# Level shifts and wall slopes in a uniform force

A particle of mass $m$ is held against an impenetrable wall by a constant force of magnitude $F$. We solved the Schrödinger equation for its three lowest states, then moved the wall inward by $\Delta$, leaving the potential $V=Fz$ in place.

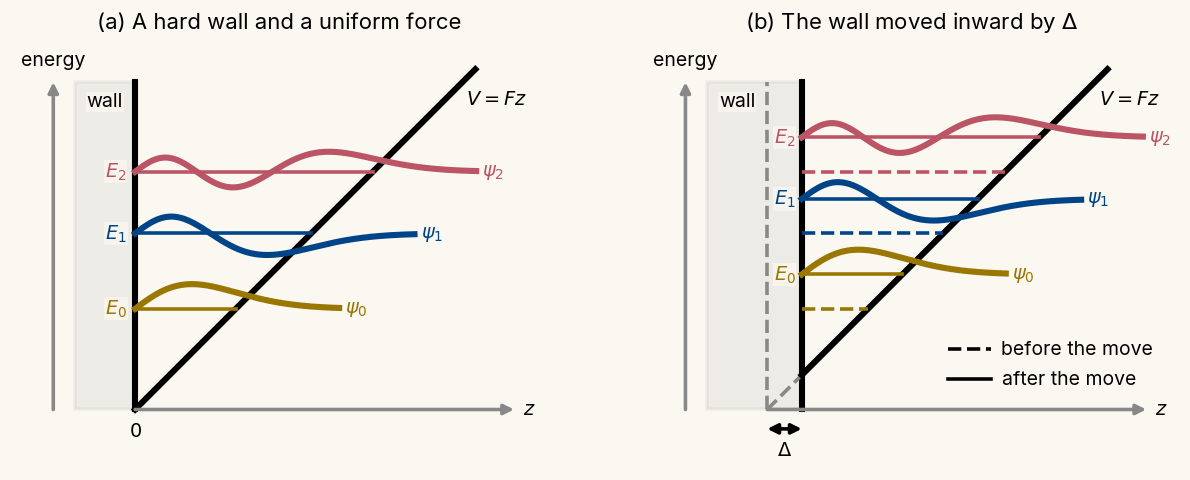

**Figure 1.** (a) Levels $E_n$ and normalized wavefunctions $\psi_n$, drawn to a common scale about their levels. (b) The same states after the wall has moved; dashed lines mark the old levels.

Each level in (a) ends on the ramp at the classical turning point, $z_n=E_n/F$. In (b), the gap between dashed and solid lines is the same for every colour, and it matches the height at which the ramp now meets the wall. Seen from the new wall, the potential is the old ramp raised by $F\Delta$, so every level rises by $F\Delta$. The fractional rise is $\Delta/z_n$: about one third for $E_0$, but only about one seventh for $E_2$.

For a hard wall, the energy cost per unit displacement is also $(\hbar^2/2m)\,\psi_n'(0)^2$, where $\psi_n'(0)$ is the slope at the wall. Equating this to $F$ gives

$$|\psi_n'(0)|=\sqrt{2mF}/\hbar ,$$

without any $n$. The starts of the three curves in (a) show this directly.